# Fluctuation of the central line in a graphoepitaxial trench: limits and scaling

## 1. The model

A block copolymer film fills a trench of width $W$. Its lamellae stand upright and run parallel to the walls, forming lines of period $d$. Let $x$ run along the trench and $z$ across it, with the walls at $z=0$ and $z=W$, and let $u(x,z)$ be the sideways displacement of the lines. We treat the film as a two-dimensional smectic with the energy

$$E=\frac12\int dx\,dz\,\left[B(\partial_z u)^2+K(\partial_x^2u)^2\right].\tag{1}$$

Both moduli refer to unit film area, so the compression modulus $B$ is an energy per area and the bending modulus $K$ is an energy.

The premises throughout are the harmonic energy (1), unbroken lines, straight walls, a displacement uniform through the film thickness, and classical equilibrium at temperature $T$. We take $W=Nd$ with $N$ even, so that the lines are unstrained and one of them lies on the midline.

We begin with four further idealisations and later relax them one at a time:

- The trench is infinitely long.
- There is no shortest wavelength along the lines.
- The walls pin the film, so $u=0$ there.
- The film is a continuum across the trench.

The quantity sought is the midline variance $\sigma^2=\langle u(x,W/2)^2\rangle$.

## 2. Dimensional analysis

> **Predict.** Do the units of $k_BT$, $B$, $K$ and $W$ fix the power of $W$ in $\sigma^2$?

They do not. The moduli define a length $\lambda=\sqrt{K/B}$, so units allow $\sigma^2/W^2$ to be any function of $k_BT/(BW^2)$ and $\lambda/W$. The quadratic energy makes the variance proportional to $k_BT$, which leaves the dependence on $\lambda/W$ open.

That dependence follows from scaling the two directions separately. Put $z=WZ$, $x=\ell X$ and $u=\sigma_0U$:

$$\frac{E}{k_BT}=\frac{B\ell\sigma_0^2}{k_BTW}\,\frac12\int dX\,dZ\left[(\partial_ZU)^2+\frac{\lambda^2W^2}{\ell^4}(\partial_X^2U)^2\right].$$

All parameters disappear from the Boltzmann weight if we choose

$$\ell=\sqrt{\lambda W},\qquad \sigma_0^2=\frac{k_BTW}{B\ell}=\frac{k_BT\,W^{1/2}}{K^{1/4}B^{3/4}}.\tag{2}$$

Hence $\sigma^2=c\,\sigma_0^2$ with a pure number $c$. Temperature sets the amplitude and does not enter $\ell$, so it produces no crossover within the harmonic model.

## 3. The coefficient

Expand $u$ in the normalised modes $\sqrt{2/W}\,\sin(p_nz)$, with $p_n=n\pi/W$, and in waves $e^{iqx}$. Equipartition gives

$$\langle u^2\rangle=\frac{2k_BT}{W}\sum_{n\ge1}\sin^2(p_nz)\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{1}{Bp_n^2+Kq^4}.$$

The integral equals $1/[2\sqrt2\,K^{1/4}(Bp_n^2)^{3/4}]$, so

$$\langle u^2\rangle=P\sigma_0^2\sum_{n\ge1}\frac{\sin^2(n\pi z/W)}{n^{3/2}},\qquad P=\frac{1}{\sqrt2\,\pi^{3/2}}.\tag{3}$$

> **Predict.** Which modes move the central line, and what fraction of $\zeta(3/2)=\sum n^{-3/2}$ do they supply?

Even modes have a node on the midline, and their terms make up the fraction $2^{-3/2}$ of the zeta sum. The odd modes supply the rest:

$$\sigma^2=c\,\frac{k_BT\,W^{1/2}}{K^{1/4}B^{3/4}},\qquad c=\frac{(1-2^{-3/2})\,\zeta(3/2)}{\sqrt2\,\pi^{3/2}}.\tag{4}$$

Numerically, $c$ = 0.2145.

We also need the midline spectrum $G(q)$, defined by $\sigma^2=\int G\,dq/2\pi$. It equals $k_BT$ times the midline response $g(W/2)$ to a unit force, where

$$B(-\partial_z^2+\kappa^2)\,g=\delta(z-W/2),\qquad \kappa=\lambda q^2.$$

The solution is proportional to $\sinh\kappa z$ on the left half and is mirrored on the right. Its slope jumps by $-1/B$ at the midline, which fixes the amplitude. With $y=q\ell$,

$$G=\frac{k_BT}{2B\kappa}\tanh\frac{\kappa W}{2}=\frac{k_BTW}{B}\,h(y),\qquad h(y)=\frac{\tanh(y^2/2)}{2y^2}.\tag{5}$$

For small $y$, $h=\frac14(1-y^4/12+\dots)$. For large $y$, $h=1/(2y^2)$ up to exponentially small terms, and $W$ drops out of $G$. The walls therefore act on the waves with $q\ell\lesssim1$.

## 4. Distance from the wall

> **Predict.** For $z\ll W$ the far wall should drop out. What replaces $W^{1/2}$ in (4)?

The remaining length across the trench is $z$, which suggests $z^{1/2}$. To derive this, set $\theta=2\pi z/W$ and write the sum in (3) as $\frac12[\zeta(3/2)-\mathrm{Re}\,\mathrm{Li}_{3/2}(e^{i\theta})]$. For $0<\theta<2\pi$ the polylogarithm has the expansion

$$\mathrm{Li}_{3/2}(e^{i\theta})=-2\sqrt\pi\,(-i\theta)^{1/2}+\sum_{m\ge0}\zeta\!\left(\tfrac32-m\right)\frac{(i\theta)^m}{m!}.$$

The $m=0$ term cancels $\zeta(3/2)$, and the terms with odd $m$ are imaginary. The square root and the $m=2$ term give

$$\langle u^2\rangle=\frac{k_BT\,z^{1/2}}{\sqrt{2\pi}\,K^{1/4}B^{3/4}}\left[1+\pi\zeta(-\tfrac12)\left(\frac zW\right)^{3/2}+\dots\right].\tag{6}$$

The coefficient $\pi\zeta(-1/2)$ is −0.653, so the far wall lowers the variance.

We define each crossover as the point where two leading forms are equal. The leading term of (6) meets the midline value (4) at $z_\times=2\pi c^2W$, which is the fraction 0.289 of the width.

## 5. Short trenches and stiff lines

Give the trench a finite length $L$, with the periodic condition $u(x+L,z)=u(x,z)$. The variance becomes $\sigma_L^2=L^{-1}\sum_mG(2\pi m/L)$, summed over all integers $m$.

> **Predict.** Equation (4) vanishes as $K\to\infty$. Does the variance still vanish at finite $L$?

It does not, because a rigid shift of a line involves no bending. For $L\ll\ell$ that shift, $m=0$, contributes $k_BTW/(4BL)$. All other terms lie in the tail $h=1/(2y^2)$, and $\sum_{m\ge1} m^{-2}=\pi^2/6$ gives

$$\sigma_L^2=\frac{k_BTW}{4BL}\left[1+\frac{L^2}{6\ell^2}+\dots\right].\tag{7}$$

The leading term is that of a rod held by two springs, each of stiffness $2BL/W$.

For $L\gg\ell$, Poisson summation gives $\sigma_L^2=\sum_jC(jL)$, where $C(x)$ is the midline correlation function of the infinite trench. Insert $e^{iqx}$ into the mode integral of Section 3 and take the residues at the two poles in the upper half-plane. For $x\ge0$,

$$C(x)=P\sigma_0^2\sum_{n\ \mathrm{odd}}\frac{e^{-\sqrt n\,x/\xi}}{n^{3/2}}\left(\cos\frac{\sqrt n\,x}{\xi}+\sin\frac{\sqrt n\,x}{\xi}\right),\qquad \xi=\sqrt{\frac2\pi}\,\ell,$$

and $C$ is even in $x$. The slowest decay comes from $n=1$ and $j=\pm1$:

$$\frac{\sigma_L^2}{\sigma^2}=1+\frac{2P}{c}\,e^{-L/\xi}\left(\cos\frac L\xi+\sin\frac L\xi\right)+\dots\tag{8}$$

This correction oscillates in sign as it decays. The leading term of (7) meets (4) at $L_\times=\ell/(4c)$, so a trench counts as long when $L\gg\sqrt{\lambda W}$.

## 6. Floppy lines

Return to infinite length, but keep just the waves with $|q|<\pi/a$, where $a$ is a cutoff length along the lines:

$$\sigma_a^2=\frac{\sigma_0^2}{\pi}\int_0^{\pi\ell/a}h(y)\,dy.$$

> **Predict.** Equation (4) diverges as $K\to0$. What does the cutoff put in place of the divergence?

It gives a plateau. For $\ell\ll a$, the small-$y$ expansion of $h$ integrates to

$$\sigma_a^2=\frac{k_BTW}{4Ba}\left[1-\frac1{60}\left(\frac{\pi\ell}{a}\right)^4+\dots\right].\tag{9}$$

The leading term is that of (7) with a rod of length $a$. For $\ell\gg a$, subtract the missing tail $1/(2y^2)$ from the full integral:

$$\frac{\sigma_a^2}{\sigma^2}=1-\frac{a}{2\pi^2c\,\ell}+\dots\tag{10}$$

The plateau meets (4) at $\ell=4ca$. Together with Section 5, this confines (4) to the window

$$4ca\ll\ell\ll4cL.\tag{11}$$

Since $\ell=(K/B)^{1/4}W^{1/2}$, the lower edge is reached by small $K$, large $B$ or small $W$, and the upper edge by the opposite changes. Beyond either edge the leading variance is proportional to $W/B$ and independent of $K$.

## 7. Soft walls

Replace the pinning by a wall energy $\frac w2\int dx\,[u(x,0)^2+u(x,W)^2]$. The stiffness $w$ defines a length $b=B/w$ and a ratio $\beta=b/W$. Varying the energy gives $b\,\partial_zu=u$ at $z=0$, so $\sinh\kappa z$ is replaced by $\sinh\kappa z+\kappa b\cosh\kappa z$. With $t=\tanh(y^2/2)$, the variance is

$$\sigma_w^2=\frac{\sigma_0^2}{\pi}\int_0^\infty\frac{t+\beta y^2}{2y^2\,(1+\beta y^2t)}\,dy.\tag{12}$$

> **Predict.** A slightly soft wall acts like a pinning wall in a different place. Where?

It acts like one a distance $b$ farther out, where the linear extrapolation of $u$ vanishes. To first order in $\beta$ the integrand of (12) gains $\beta(1-t^2)/2$, which is the change that $W\to W+2b$ produces in (5). Since $\sigma^2\propto W^{1/2}$,

$$\sigma_w^2/\sigma^2=1+\beta+\dots\tag{13}$$

For $\beta\gg1$, use the symmetric modes $\cos[p(z-W/2)]$, for which the wall condition reads $(pW/2)\tan(pW/2)=1/(2\beta)$. The lowest mode becomes a uniform shift of all lines, with stiffness $2w+KWq^4$. The integral of Section 3 gives its variance as $2^{-9/4}\beta^{3/4}\sigma_0^2$, with relative corrections of order $1/\beta$. The higher modes tend to $p=n\pi/W$ with even $n$ and add $2^{-3/2}\zeta(3/2)P\sigma_0^2$. Thus

$$\frac{\sigma_w^2}{\sigma_0^2}=2^{-9/4}\beta^{3/4}+\frac{\zeta(3/2)}{4\pi^{3/2}}+O(\beta^{-1/4}).\tag{14}$$

The leading term meets (4) at $\beta_\times=(2^{9/4}c)^{4/3}$ = 1.03.

> **Predict.** At fixed $w$, does narrowing the trench keep reducing the variance?

It does not, provided $b\gg d$, so that a trench with $W\ge2d$ can have $W\ll b$. In that range the leading term of (14) gives $\sigma_w^2=2^{-9/4}k_BT\,w^{-3/4}(KW)^{-1/4}$, which is independent of $B$ and grows as $W$ shrinks, because fewer lines resist bending. The variance scales as $W^{-1/4}$ for $W\ll b$ and as $W^{1/2}$ for $W\gg b$, so it has a minimum in between.

## 8. A finite number of lines

Restore the pinning and replace the continuum by a chain of lines $u_j(x)$, with $u_0=u_N=0$ and an energy per unit length

$$\sum_j\left[\frac{B}{2d}(u_{j+1}-u_j)^2+\frac{Kd}{2}(\partial_x^2u_j)^2\right].$$

The modes are still sines, but $n$ stops at $N-1$ and $p_n$ becomes $(2/d)\sin\theta_n$, with $\theta_n=n\pi/(2N)$. The variance of the central line is

$$\sigma_N^2=P\sigma_0^2\left(\frac{\pi}{2N}\right)^{3/2}\sum_{n\ \mathrm{odd},\ n<N}\sin^{-3/2}\theta_n.\tag{15}$$

The narrowest trench, $N=2$, has one free line and $\sigma_N^2=2^{-11/4}\sigma_0^2$.

> **Predict.** For large $N$, does (15) approach (4) as $1/N^2$, as $1/N$, or more slowly?

It approaches as $N^{-1/2}$, the size of the tail of $\sum n^{-3/2}$ beyond $n=N$. The odd $\theta_n$ are spaced by $\pi/N$, so the difference between the chain sum and the continuum sum $\sum\theta_n^{-3/2}$ tends to $N/\pi$ times

$$\int_0^{\pi/2}\left(\sin^{-3/2}\theta-\theta^{-3/2}\right)d\theta-\int_{\pi/2}^\infty\theta^{-3/2}\,d\theta.$$

The derivative of $\cos\theta/\sqrt{\sin\theta}$ is $-\frac12(\sin^{-3/2}\theta+\sin^{1/2}\theta)$. This reduces the expression to $-A$, where $A=\int_0^{\pi/2}\sqrt{\sin\theta}\,d\theta=\sqrt{2/\pi}\,\Gamma(3/4)^2$. Therefore

$$\frac{\sigma_N^2}{\sigma^2}=1-\frac{A}{4\pi c\,\sqrt N}+\dots\tag{16}$$

The coefficient $A/(4\pi c)$ is 0.445. The correction stays below the leading term for all $N\ge2$, so no crossover occurs, but it does not fall to 1% until $N$ is about 2000.

## 9. Numbers for a resist trench

Take PS-b-PMMA lines of period 25 nm in a resist trench 500 nm wide, so that $N$ = 20. We describe them by a model film with an assumed $B$ = 0.01 J/m², an assumed $K$ = 2.5 × 10⁻¹⁹ J and an assumed temperature of 500 K. All the following values belong to this model film.

The lengths are $\lambda$ = 5 nm, $\ell$ = 50 nm and $\xi$ = 39.9 nm. Equation (4) gives

$\sigma^2$ = 1.48 nm², or $\sigma$ = 1.22 nm.

One period from a wall, (6) gives a root-mean-square (rms) displacement of 0.782 nm. The crossover $z_\times$ lies 144 nm from the wall.

Now assume a repeat length $L$ = 200 nm, a cutoff $a$ = 25 nm and a wall stiffness $w$ = 1.0 × 10⁶ J/m³, for which $b$ = 10 nm.

> **Predict.** Which two of the four idealisations matter most for these values?

Each row relaxes one idealisation and keeps the other three.

| Relaxation | Leading change in variance (%) | Change from the full sum or integral (%) | rms displacement (nm) |
|---|---|---|---|
| Finite length, (8) | −0.519 | −0.526 | 1.21 |
| Cutoff along the lines, (10) | −11.8 | −11.8 | 1.14 |
| Soft walls, (13) | 2 | 1.98 | 1.23 |
| Discrete lines, (16) | −9.94 | −9.93 | 1.15 |

The cutoff and the discreteness give the two largest changes, and both lower the variance.

The length crossover is $L_\times$ = 58.3 nm, shorter than the assumed $L$. At fixed $B$ and $W$, the edges of the window (11) are $K$ = 8.46 × 10⁻²¹ J and $K$ = 3.47 × 10⁻¹⁷ J, and the assumed $K$ lies between them. The wall crossover is at $w$ = 1.95 × 10⁴ J/m³, below the assumed stiffness.

The figure compares the $K^{-1/4}$ law (4) with the full variances for a cutoff $a$ = 25 nm and, separately, for a repeat length $L$ = 200 nm, as $K$ varies at the model film's $B$, $W$ and $T$. The vertical lines mark the edges of the window (11). Beyond them the power law fails: floppy lines level off at $k_BTW/(4Ba)$ = 3.45 nm², and stiff lines at $k_BTW/(4BL)$ = 0.431 nm².

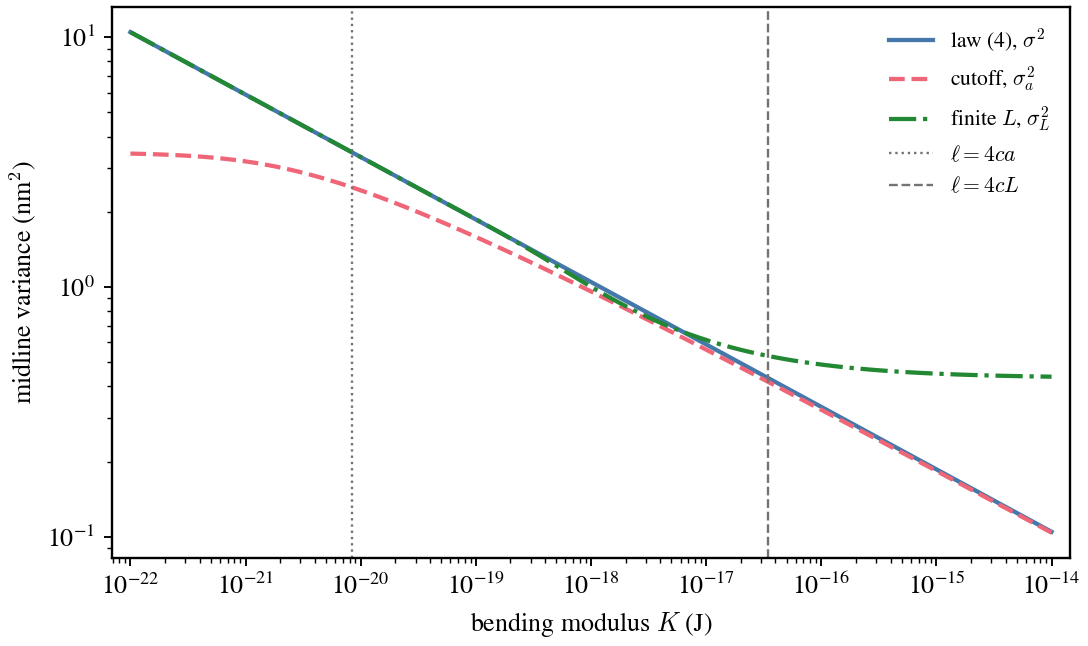

> **Predict.** According to (4), what change of one parameter would halve $\sigma$ at fixed temperature?

At fixed temperature $\sigma\propto W^{1/4}K^{-1/8}B^{-3/8}$, so one must multiply $B$ by $2^{8/3}$, multiply $K$ by $2^8$, or divide $W$ by 16. The last choice gives a width of 31.2 nm, less than the $2d$ needed for one free line. At the width $2d$, the chain result (15) gives an rms displacement of 0.570 nm.